# Clustering from lot, wafer and radius: the independence assumption

On a DRAM line, the mean number of killer defects on a die varies between lots, between wafers of a lot, and with radius on a wafer. The combination rule merges these three sources into one clustering parameter $\alpha$:

$$1+\frac1\alpha=\Big(1+\frac1{a_L}\Big)\Big(1+\frac1{a_W}\Big)\Big(1+\frac1{a_R}\Big).$$

The rule follows if the three factors are independent. This page shows where independence is used, and what changes if bad lots also have a stronger radial pattern.

## Conventions

Pick a die at random from the line. Its mean defect count is $\lambda LWR$, where $\lambda$ is the line average and $L$, $W$, $R$ are the positive factors for lot, wafer and radial position. Each factor has mean 1, and their squared coefficients of variation (variance over squared mean) are $1/a_L$, $1/a_W$ and $1/a_R$. Given its mean, the defect count $N$ of the die is Poisson distributed.

The parameter $\alpha$ belongs to the negative binomial distribution with the same mean and variance as $N$. In this convention its variance is $\lambda+\lambda^2/\alpha$, so a smaller $\alpha$ means stronger clustering.

## Where independence enters

**Step 1: the mean.** Independence gives $E[LWR]=E[L]\,E[W]\,E[R]=1$, so $E[N]=\lambda$.

**Step 2: the variance.** The variance of $N$ is the average Poisson variance plus the variance of the Poisson mean:

$$\mathrm{Var}\,N=\lambda+\lambda^2\big(E[L^2W^2R^2]-1\big).$$

Equating this to $\lambda+\lambda^2/\alpha$ gives

$$1+\frac1\alpha=E[L^2W^2R^2].$$

**Step 3: the product.** Independence is used a second time to split the right-hand side into $E[L^2]\,E[W^2]\,E[R^2]$. A factor with mean 1 and variance $1/a_i$ has second moment $1+1/a_i$, and the rule follows.

## Dropping it: bad lots with a stronger radial pattern

Keep $W$ independent of the pair $(L,R)$, but let the radial spread depend on the lot:

$$E[R\,|\,L]=1,\qquad \mathrm{Var}(R\,|\,L)=\frac{1+k(L-1)}{a_R},\qquad 0\le k<1.$$

A lot at twice the average defect level then has $1+k$ times the radial variance of an average lot. A gamma distribution of $R$ within each lot, with this mean and variance, realises the model.

Two things stay as they were:

- Since $E[L]=1$, the radial variance over all lots is still $1/a_R$.
- Since $E[LR]=E[L\,E[R\,|\,L]]=1$, step 1 still holds, and $L$ and $R$ are uncorrelated.

Step 3 does change. Averaging over $R$ first gives

$$E[L^2R^2]=E[L^2]\Big(1+\frac1{a_R}\Big)+\frac{k}{a_R}\,E[L^2(L-1)].$$

The last term needs the third moment of $L$. Take $L$ to be gamma distributed, so that $E[L^2]=1+1/a_L$ and $E[L^3]=(1+1/a_L)(1+2/a_L)$. Then

$$E[L^2(L-1)]=\Big(1+\frac1{a_L}\Big)\frac{2}{a_L}.$$

Multiplying by $E[W^2]$ gives the corrected rule:

$$1+\frac1\alpha=\Big(1+\frac1{a_L}\Big)\Big(1+\frac1{a_W}\Big)\Big(1+\frac{1+2k/a_L}{a_R}\Big).$$

The product form survives, with the radial term $1/a_R$ enlarged by the factor $1+2k/a_L$. The reason is the weight $L^2$ in the second moment: lots with many defects count most, and for $k>0$ these have the larger radial spread.

Write $\alpha_0$ for the value at $k=0$ and $\Delta$ for the increase of $1+1/\alpha$:

$$\Delta=\Big(1+\frac1{a_L}\Big)\Big(1+\frac1{a_W}\Big)\frac{2k}{a_La_R},\qquad \alpha=\frac{\alpha_0}{1+\alpha_0\Delta}.$$

To first order in $k$, the correction to the clustering parameter is therefore $-\alpha_0^2\Delta$.

## Size on the DRAM line

The line has $a_L=$ 3, $a_W=$ 6 and $a_R=$ 3. The coupling $k=$ 0.5 and the average $\lambda=$ 1 killer defect per die are assumed model parameters. The yield is the zero-defect probability of the matched negative binomial, $(1+\lambda/\alpha)^{-\alpha}$.

| Quantity | Independent | Coupled |
|---|---|---|
| Radial term in the product rule | 0.333 | 0.444 |
| $1+1/\alpha$ | 2.07 | 2.25 |
| $\alpha$ | 0.931 | 0.802 |
| Yield in percent | 50.7 | 52.2 |

The coupling lowers $\alpha$ by 0.129, or 13.9 percent. The first-order formula gives a drop of 0.150, which is larger because it omits the denominator $1+\alpha_0\Delta$.

How far does $\alpha$ fall as the coupling grows, and how well does the first-order formula follow it? The plot shows both the corrected rule and the first-order formula against $k$, with $a_L=$ 3, $a_W=$ 6 and $a_R=$ 3 held fixed. The two curves leave the independent value $\alpha_0$ with the same slope, but the corrected rule bends upward, so the first-order formula overstates the drop more and more as $k$ increases.

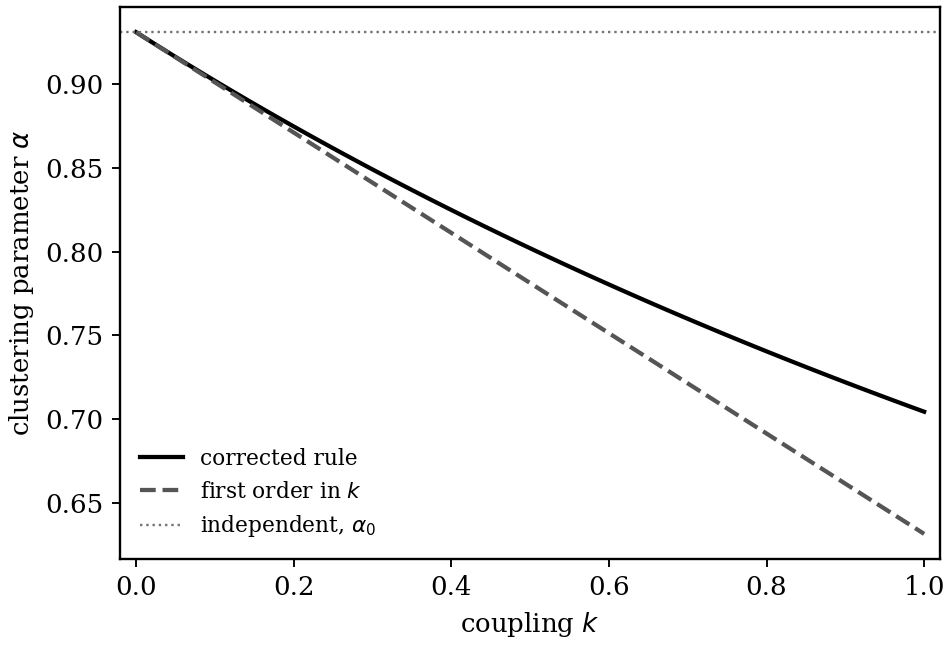

## What to check in the data

A zero correlation between $L$ and $R$ does not justify the product rule: in this model the correlation is zero for every allowed $k$. Step 3 needs $L^2$ and $R^2$ to be uncorrelated. To test for the coupling derived here, estimate the radial variance lot by lot and plot it against the lot factor $L$. In the model, the slope is $k/a_R$.